SPIN RELAXATION BY ONE BOSON: THE THERMAL FACTOR

QUESTION

A spin with two levels split by the Zeeman energy E_Z > 0 is weakly coupled to a harmonic bath at temperature T.

(a) Find the rates of the downward and upward spin flips to second order in the coupling.
(b) Show that the populations relax with 1/T1 = Γ0 coth(E_Z/2kT), where Γ0 is the emission rate at zero temperature.
(c) Find the behaviour for kT ≪ E_Z and for kT ≫ E_Z.
(d) Evaluate the result for a model of an electron dot in Si/SiGe at 0.5 T and 50 mK.

PREMISES AND CONVENTIONS

The upper spin state is |e⟩ and the lower is |g⟩. Boltzmann's constant is k, and ω0 = E_Z/ħ. The Hamiltonian is H = H0 + V with

H0 = (E_Z/2) σz + Σ_j ħω_j b_j† b_j
V = σx Σ_j ħg_j (b_j + b_j†)

Here σz|e⟩ = |e⟩, σz|g⟩ = −|g⟩, and σx exchanges |e⟩ and |g⟩. The couplings g_j are real angular frequencies; a phase of g_j can be absorbed into b_j.

P1. The couplings g_j and the frequencies ω_j do not depend on temperature.

P2. The modes form a continuum with the spectral density J(ω) = Σ_j g_j² δ(ω − ω_j). J is continuous at ω0, J(ω0) > 0, and the integral of J(ω)[2n(ω) + 1] over all ω > 0 is finite, where n(ω) is the mean thermal occupation.

P3. The coupling is weak: there are time intervals τ long enough for the long-time limit of Step 2, yet so short that the flip probability within τ is much smaller than 1.

P4. At the start of each such interval the bath is in thermal equilibrium at T and uncorrelated with the spin.

All rates below are of leading order, g_j².

SOLUTION TO (a)

Step 1. Matrix elements.

Let the bath start in a state with definite occupation numbers n_j. Since b_j†|n_j⟩ = √(n_j + 1) |n_j + 1⟩ and b_j|n_j⟩ = √n_j |n_j − 1⟩, V flips the spin and changes one occupation number by one. The squared matrix elements are

|V_fi|² = ħ²g_j² (n_j + 1) when a boson is created,
|V_fi|² = ħ²g_j² n_j when a boson is removed.

With Δ = (E_f − E_i)/ħ, the four processes have

e → g, boson created: Δ = ω_j − ω0
e → g, boson removed: Δ = −ω_j − ω0
g → e, boson removed: Δ = ω0 − ω_j
g → e, boson created: Δ = ω0 + ω_j

The first and third conserve the energy of H0 at ω_j = ω0. The second and fourth have |Δ| ≥ ω0 and cannot conserve it.

Step 2. From amplitudes to rates.

First-order perturbation theory gives the amplitude of a final state after a time t:

c_f(t) = −(i/ħ) V_fi ∫₀ᵗ exp(iΔs) ds

Its squared modulus is

|c_f(t)|² = (|V_fi|²/ħ²) F_t(Δ), with F_t(Δ) = sin²(Δt/2)/(Δ/2)².

The final states of different processes are orthogonal, so their probabilities add. Averaging over the thermal occupations replaces n_j by n(ω_j). The probability of a downward flip is therefore

P↓(t) = ∫₀^∞ J(ω) { [n(ω) + 1] F_t(ω − ω0) + n(ω) F_t(ω + ω0) } dω.

Consider the first term divided by t, and write f(ω) = J(ω)[n(ω) + 1]. Split the integral at |ω − ω0| = δ, with 0 < δ < ω0 small enough for f to be bounded inside.

Outside, F_t/t ≤ 4/(δ²t). By P2 the integral of f is finite, so this part vanishes as t → ∞.

Inside, substitute u = (ω − ω0)t/2. Then F_t = t² sin²u/u² and dω = 2 du/t, which gives

(1/t) ∫ f(ω) F_t(ω − ω0) dω = 2 ∫ f(ω0 + 2u/t) (sin²u/u²) du,

with u running from −δt/2 to δt/2. Since f is bounded there and continuous at ω0, dominated convergence gives the limit 2 f(ω0) ∫ (sin²u/u²) du, now over the whole real line. Integration by parts turns the last integral into ∫ (sin 2u)/u du = π, because the boundary term −sin²u/u vanishes at both infinities and is continuous at u = 0. The first term thus tends to 2πf(ω0).

In the second term F_t(ω + ω0)/t ≤ 4/(ω0²t), so this term vanishes as t → ∞.

Write N = n(ω0) and Γ0 = 2πJ(ω0). The downward rate is

Γ↓ = Γ0 (N + 1).

For an upward flip the resonant process removes a boson, so N + 1 is replaced by N. The same steps give

Γ↑ = Γ0 N.

Step 3. The thermal occupation.

A mode of frequency ω has n bosons with a probability proportional to qⁿ, where q = exp(−ħω/kT) < 1. The geometric series gives Σ qⁿ = 1/(1 − q), and q d/dq of it gives Σ n qⁿ = q/(1 − q)². Their ratio is the mean occupation:

n(ω) = q/(1 − q) = 1/[exp(ħω/kT) − 1].

At ω = ω0 this is N = 1/[exp(E_Z/kT) − 1].

As T → 0, N → 0. Then Γ↑ → 0 and Γ↓ → Γ0, which identifies Γ0 as the zero-temperature emission rate. By P1 it keeps its value when T is changed at fixed E_Z.

SOLUTION TO (b)

Step 4. The rate equation.

Let p_e and p_g = 1 − p_e be the populations. An initial superposition of |e⟩ and |g⟩ adds no interference term to them: for a given initial set of occupation numbers, each action of V flips the spin and changes the total boson number by one. A given final spin state is therefore reached from |e⟩ and from |g⟩ with boson numbers of opposite parity, hence with orthogonal bath states.

By P3 and P4 the same flip probabilities apply in each successive interval τ:

p_e(t + τ) − p_e(t) = −Γ↓τ p_e(t) + Γ↑τ p_g(t).

The change per interval is small, so on the coarse time scale

dp_e/dt = −Γ↓ p_e + Γ↑ (1 − p_e) = −(Γ↓ + Γ↑)(p_e − p_eq),

with p_eq = Γ↑/(Γ↓ + Γ↑). The solution is

p_e(t) = p_eq + [p_e(0) − p_eq] exp(−t/T1), with 1/T1 = Γ↓ + Γ↑.

The population difference p_e − p_g = 2p_e − 1 decays to its equilibrium value with the same T1.

Step 5. The thermal factor.

Inserting the rates gives 1/T1 = Γ0 (2N + 1). Set x = E_Z/2kT, so that N = 1/(e²ˣ − 1). Then

2N + 1 = (e²ˣ + 1)/(e²ˣ − 1) = (eˣ + e⁻ˣ)/(eˣ − e⁻ˣ) = coth x.

The result is

1/T1 = Γ0 coth(E_Z/2kT).

Check by equilibrium. The ratio of the rates is Γ↑/Γ↓ = N/(N + 1) = exp(−E_Z/kT), so the stationary populations obey Boltzmann's law. The difference of the rates is Γ↓ − Γ↑ = Γ0 at every temperature. The equilibrium polarization is therefore

p_g − p_e = (Γ↓ − Γ↑)/(Γ↓ + Γ↑) = tanh x,

which is the polarization of a two-level system in thermal equilibrium.

SOLUTION TO (c)

Step 6. Low temperature.

From coth x − 1 = 2N = 2/(e²ˣ − 1) it follows for kT ≪ E_Z that

1/T1 ≈ Γ0 [1 + 2 exp(−E_Z/kT)].

The rate tends to Γ0, and the thermal correction is exponentially small in E_Z/kT. One half of the correction is stimulated emission, the other half is absorption.

Step 7. High temperature.

For small x the series of cosh and sinh give

x coth x = (1 + x²/2 + …)/(1 + x²/6 + …) = 1 + x²/3 + O(x⁴).

Dividing by x and inserting x = E_Z/2kT yields

1/T1 = (2kTΓ0/E_Z) [1 + E_Z²/(12k²T²) + …].

For kT ≫ E_Z the leading form is 1/T1 ≈ 2kTΓ0/E_Z. 

The plot below shows the relaxation rate in units of Γ0 against kT/E_Z, at fixed E_Z, together with the low-temperature form of Step 6 and the leading high-temperature form. The full rate stays flat at Γ0 while kT ≪ E_Z and then bends over to a linear rise with temperature. Both limiting forms lie below it, and each approaches it at its own end of the temperature range.

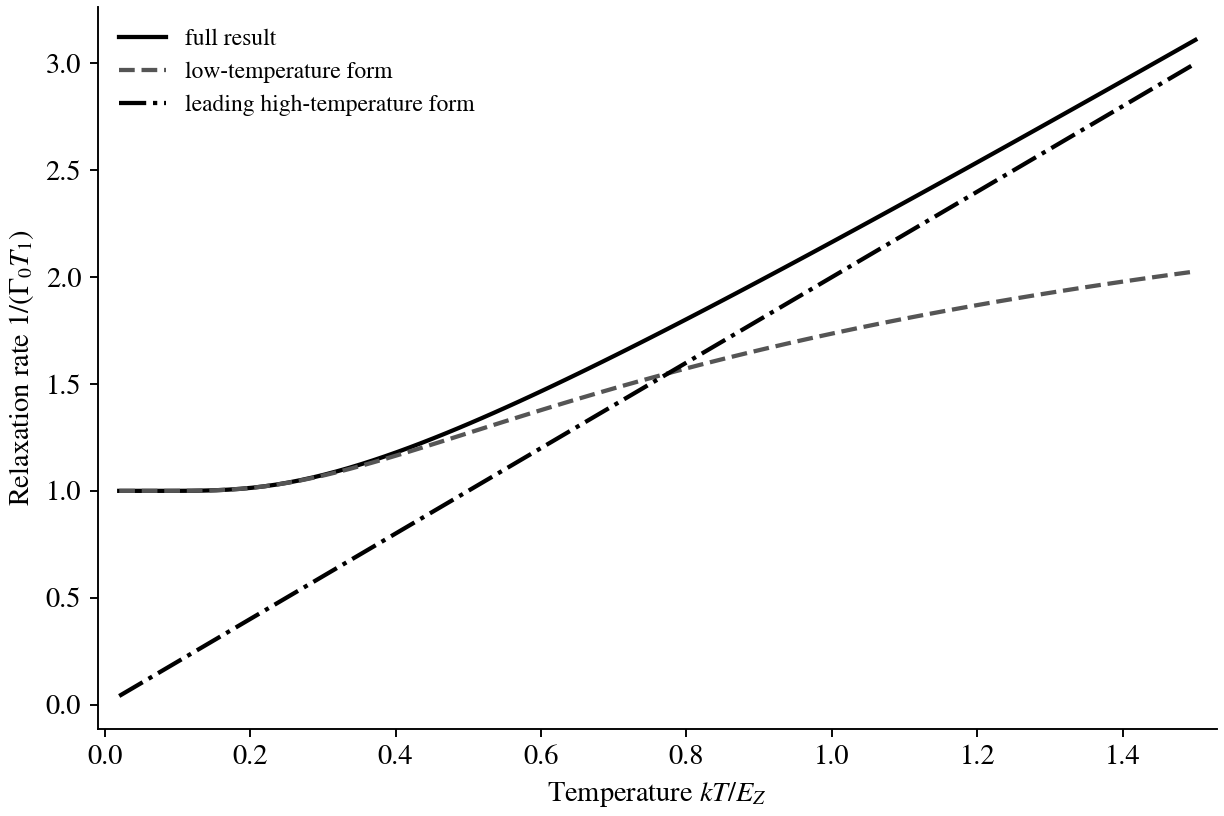

SOLUTION TO (d)

Step 8. Numerical illustration.

The dot is modelled by its two lowest Zeeman levels under P1 to P4, with an assumed g-factor g = 2 and an assumed zero-temperature rate Γ0 = 0.5 s⁻¹ at this field. The numbers are those of the model.

Zeeman energy: E_Z = gμ_B B = 57.9 µeV
Thermal energy: kT = 4.31 µeV
Argument: x = E_Z/2kT = 6.72
Occupation: N = 1.46 × 10⁻⁶
Thermal factor: coth x = 1.0000029
Relaxation time: T1 = 1/(Γ0 coth x) = 2.00 s

The bath raises the relaxation rate above Γ0 by the fraction 2N = 2.93 × 10⁻⁶. At this field and temperature the model dot relaxes almost entirely by spontaneous emission.

The high-temperature form would give 2kTΓ0/E_Z = 0.0744 s⁻¹, which is less than Γ0. It does not apply here, since kT is smaller than E_Z.

The temperature at which the rate has doubled follows from coth x = 2. This means 2N = 1, hence exp(E_Z/kT) = 3 and

T = E_Z/(k ln 3) = 611 mK.

At the same field, the model dot must be warmed from 50 mK to this temperature for T1 to fall to 1/(2Γ0) = 1 s.